# Undercut length at which product water condenses

## Setting up the question

Hydrogen fluoride vapour removes a sacrificial oxide by the reaction

$$\mathrm{SiO_2 + 4\,HF \rightarrow SiF_4 + 2\,H_2O}.$$

The oxide fills a straight channel of uniform cross-section $A$. The channel is open at $x=0$, and the etch front is a flat wall at $x=L$ that moves towards larger $x$ with speed $v$. All walls other than the opening are impermeable. The oxide contains $N$ formula units of SiO₂ per volume, and all product water enters the gas at the front.

Further symbols:

- $n(x)$ is the number density of water molecules in the gas, and $p(x)=n(x)k_BT$ is the water partial pressure at the uniform temperature $T$.
- $p_0=n_0k_BT$ is the water partial pressure held at the opening.
- $p_c=n_ck_BT$ is the water partial pressure at which condensation begins. It is taken as one fixed threshold for the whole channel, with $p_c>p_0$.
- $D$ is the diffusion coefficient of water vapour in the channel, uniform along $x$.

The gas is ideal, and it has no bulk drift along the channel. The front moves so slowly that the water distribution at each moment is the steady one for the current $L$ and $v$. This is the quasi-steady premise. Both it and the absence of drift are examined after the derivations.

**Predict first.** If $L$ doubles at fixed $v$, does the excess water pressure at the front stay the same, double or quadruple? Write down your answer and compare it with the end of the first route.

## Route 1: flux balance in the continuum

### Step 1. How much water does the front release?

In a time $dt$ the front uncovers a volume $Av\,dt$, which held $NAv\,dt$ formula units of SiO₂.

**Pause.** How many water molecules appear per area and time?

Each formula unit yields two water molecules, so the release rate per area is $2Nv$.

### Step 2. Where does this water go?

Let $J$ be the water flux, counted positive towards larger $x$. Conservation of molecules and Fick's law read

$$\frac{\partial n}{\partial t}=-\frac{\partial J}{\partial x},\qquad J=-D\frac{\partial n}{\partial x}.$$

**Pause.** What does the quasi-steady premise say about $J$ along the channel?

With $\partial n/\partial t=0$, the flux is the same at every $x$. Its value follows from the front. Of the $2NAv\,dt$ molecules released, $n(L)Av\,dt$ would be needed to fill the newly opened volume. The quasi-steady premise drops this filling term, so all released water flows to the opening:

$$J=-2Nv.$$

The minus sign states that water moves towards smaller $x$.

### Step 3. Integrate from the opening

Fick's law now gives a constant gradient,

$$\frac{dn}{dx}=\frac{2Nv}{D}.$$

**Pause.** Which boundary value fixes the remaining constant?

The density at the opening is $n_0$, hence

$$n(x)=n_0+\frac{2Nv}{D}\,x .$$

Multiplication by $k_BT$ and evaluation at $x=L$ give

$$p(L)=p_0+\frac{2Nk_BTv}{D}\,L .$$

The excess pressure at the front is proportional to $L$, so it doubles when $L$ doubles.

### Step 4. Impose the threshold

The profile rises with $x$, so the front has the highest water pressure in the channel. If $p(L)<p_c$, the whole channel lies below the threshold. Solving this inequality for $L$ gives

$$\boxed{L<L_c=\frac{D\,(p_c-p_0)}{2Nk_BT\,v}}$$

At $L=L_c$ the water pressure at the front equals $p_c$.

## Route 2: counting the returns of a random walker

This route uses neither a concentration gradient nor a differential equation. It follows single water molecules and asks how long each one spends next to the front.

### Step 1. Build the walk

Place sites at $x=ja$ with $j=1,\dots,M$, where $M\ge 2$ and $Ma=L$. Each site represents a gas volume $Aa$. Site $M$ lies at the front, and position $0$ is the gas reservoir at the opening. A molecule hops to each available neighbour at rate $\Gamma$. From site $M$ the one available hop leads to site $M-1$. A molecule that reaches position $0$ has left the channel.

**Pause.** How is $\Gamma$ tied to $D$?

Away from the ends a molecule makes $2\Gamma t$ hops on average in time $t$, each of squared length $a^2$ and random sign. Its mean squared displacement is therefore $2\Gamma a^2t$. Einstein's relation sets this equal to $2Dt$, so

$$D=\Gamma a^2 .$$

### Step 2. Find the chance to escape

A product molecule starts at site $M$ and hops to $M-1$. Let $h_j$ be the probability that a molecule at site $j$ reaches the opening before it reaches site $M$. The next hop goes left or right with equal probability, so

$$h_j=\tfrac12\left(h_{j-1}+h_{j+1}\right),\qquad h_0=1,\quad h_M=0 .$$

**Pause.** Which sequence equals the average of its neighbours and meets both end values?

It is the linear one, $h_j=1-j/M$. A molecule that has just left the front thus escapes without returning with probability

$$h_{M-1}=\frac1M .$$

### Step 3. Count the visits and add up the time

Each departure from site $M$ ends in escape with probability $1/M$ and in a return with probability $1-1/M$. The number of visits $k$, including the initial one, has the mean

$$\sum_{k=1}^{\infty}k\,\frac1M\left(1-\frac1M\right)^{k-1}=M .$$

**Pause.** What is the mean total time spent at site $M$?

The molecule leaves site $M$ at rate $\Gamma$, so one visit lasts $1/\Gamma$ on average. The total is $M/\Gamma$. A longer channel raises the water density at the front because molecules return there more often before they escape.

### Step 4. Turn time into density

In a steady state, the mean number of molecules at a site equals their supply rate times the mean time each spends there. The front supplies $2NvA$ molecules per time. Product water therefore contributes to site $M$ the density

$$\frac{1}{Aa}\,(2NvA)\,\frac{M}{\Gamma}
=\frac{2Nv\,(Ma)}{\Gamma a^2}
=\frac{2NvL}{D}.$$

### Step 5. Add the water that enters from outside

The reservoir sends molecules into site $1$ at rate $\Gamma Aa\,n_0$.

**Pause.** Does their density at the front depend on $L$?

A molecule at site $1$ reaches site $M$ before leaving with probability $1-h_1=1/M$. Once there, it spends the mean total time $M/\Gamma$ at that site. The resulting density is

$$\frac{1}{Aa}\,(\Gamma Aa\,n_0)\,\frac1M\,\frac{M}{\Gamma}=n_0 ,$$

which is independent of $L$. The walkers are independent, so the two densities add:

$$n_M=n_0+\frac{2NvL}{D}.$$

This holds for every $M\ge2$ and therefore also in the limit $a\to0$ at fixed $L$, where site $M$ becomes the gas at the front. Multiplying by $k_BT$ and requiring $p(L)<p_c$ gives $L<L_c$ with

$$L_c=\frac{D(p_c-p_0)}{2Nk_BTv},$$

as in Route 1.

## A low-pressure release

Consider a model release at a total pressure of 1000 Pa and a temperature of 300 K. The assumed parameters are:

- diffusion coefficient $D=$ 10 cm²/s
- oxide number density $N=$ 2.2 × 10²² cm⁻³
- front speed $v=$ 20 nm/s
- condensation threshold $p_c=$ 100 Pa
- water pressure at the opening $p_0=$ 10 Pa

**Pause.** The release needs an undercut of 0.1 mm. Do you expect the front to be close to condensation?

The limiting length of the model is $L_c=$ 24.7 mm. The required undercut is less than one hundredth of it. The pressure formula gives these values at the front:

| Undercut length (mm) | Water pressure at the front (Pa) |
|---:|---:|
| 0.1 | 10.4 |
| 1 | 13.6 |
| 10 | 46.4 |

All three lie below the assumed threshold. The large $D$ enters $L_c$ linearly: a tenfold smaller $D$, with the other parameters fixed, would make $L_c$ tenfold smaller.

How long may the undercut become at a given front speed before water condenses? The figure shows $L_c$ against $v$ for three diffusion coefficients, with $T=$ 300 K, $N=$ 2.2 × 10²² cm⁻³, $p_c=$ 100 Pa and $p_0=$ 10 Pa held fixed. Below each curve the whole channel stays under the threshold, and this permitted range shrinks as the front moves faster or $D$ becomes smaller.

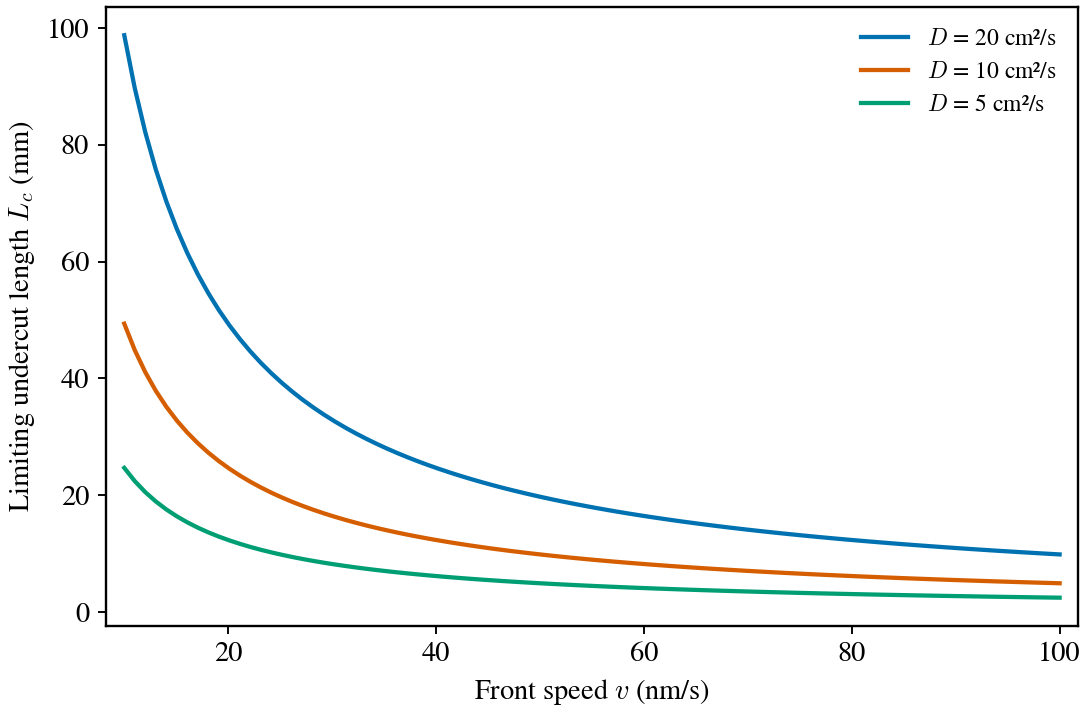

## What each route assumes

**Both routes** assume the stated stoichiometry, release of all product water into the gas, an ideal gas at uniform temperature, uniform $D$, fixed $p_0$ and $p_c$, no bulk drift and a quasi-steady distribution. The speed in the formula is the speed at the moment when the front is at $L$.

**Route 1** also assumes that Fick's law holds locally, with a flux proportional to the density gradient. It needs no picture of individual molecular paths.

**Route 2** also assumes independent molecules that hop without bias or memory, and reflection at the front. It needs no local flux law, but it uses Einstein's relation to identify $D$.

### Testing the quasi-steady premise

**Pause.** How far does the front move while a product molecule is still in the channel?

The product water in the channel amounts to

$$A\int_0^L\frac{2Nv}{D}x\,dx=\frac{NvAL^2}{D}.$$

Division by the supply rate $2NvA$ gives the mean residence time $L^2/(2D)$. During this time the front advances by $vL^2/(2D)$, which is the fraction $vL/(2D)$ of the channel length. At $L=L_c$ this fraction becomes

$$\frac{vL_c}{2D}=\frac{p_c-p_0}{4Nk_BT}=\frac{n_c-n_0}{4N}.$$

Both $D$ and $v$ have cancelled. The model values give 2.5 × 10⁻⁷. The filling term dropped in Route 1, relative to the released water, is $n_c/(2N)=$ 5.5 × 10⁻⁷ at the threshold. Both ratios are below one millionth in this model.

### Testing the absence of drift

For each SiO₂ unit, four HF molecules travel inwards and three product molecules travel outwards. The net molecular flux is therefore $Nv$ towards the front.

**Pause.** Does this drift lengthen or shorten the permitted undercut?

Let the total pressure $P$ be uniform, let $n_g=P/(k_BT)$, and let $y=p/P$ be the water fraction. Take $D$ as the coefficient for diffusion relative to the mean molecular motion. The water flux then consists of drift and diffusion:

$$-2Nv=yNv-Dn_g\frac{dy}{dx}
\quad\Rightarrow\quad
\frac{dy}{dx}=\frac{(2+y)Nv}{Dn_g}.$$

Separating the variables and integrating from $y_0=p_0/P$ to $y_c=p_c/P$ gives

$$L_{\mathrm{drift}}=\frac{Dn_g}{Nv}\,\ln\frac{2+y_c}{2+y_0}.$$

Drift carries water back to the front, so the gradient is steeper and the permitted length is shorter. In the model $L_{\mathrm{drift}}=$ 24.0 mm, which is 2.7 per cent below $L_c$. When $y_0$ and $y_c$ tend to zero in a fixed ratio, the logarithm tends to $(y_c-y_0)/2$ and the boxed result returns.

## Check yourself

**1. Speed instead of length.** What front speed would bring the model to the threshold at an undercut of 0.1 mm?

*Solution.* Solving $p(L)=p_c$ for $v$ gives

$$v_c=\frac{D(p_c-p_0)}{2Nk_BTL}.$$

Its value is 4940 nm/s.

**2. Supply of HF.** Let HF diffuse without drift with coefficient $D_H$. How far must its partial pressure fall between the opening and the front if the speed is still $v$ at $L_c$?

*Solution.* The front consumes $4Nv$ HF molecules per area and time. The required fall over the length $L_c$ is

$$\Delta p_H=\frac{4Nk_BTv}{D_H}L_c=\frac{2D}{D_H}(p_c-p_0).$$

For an assumed $D_H=D$ this is 180 Pa. The HF pressure at the opening must exceed this value so that HF remains at the front.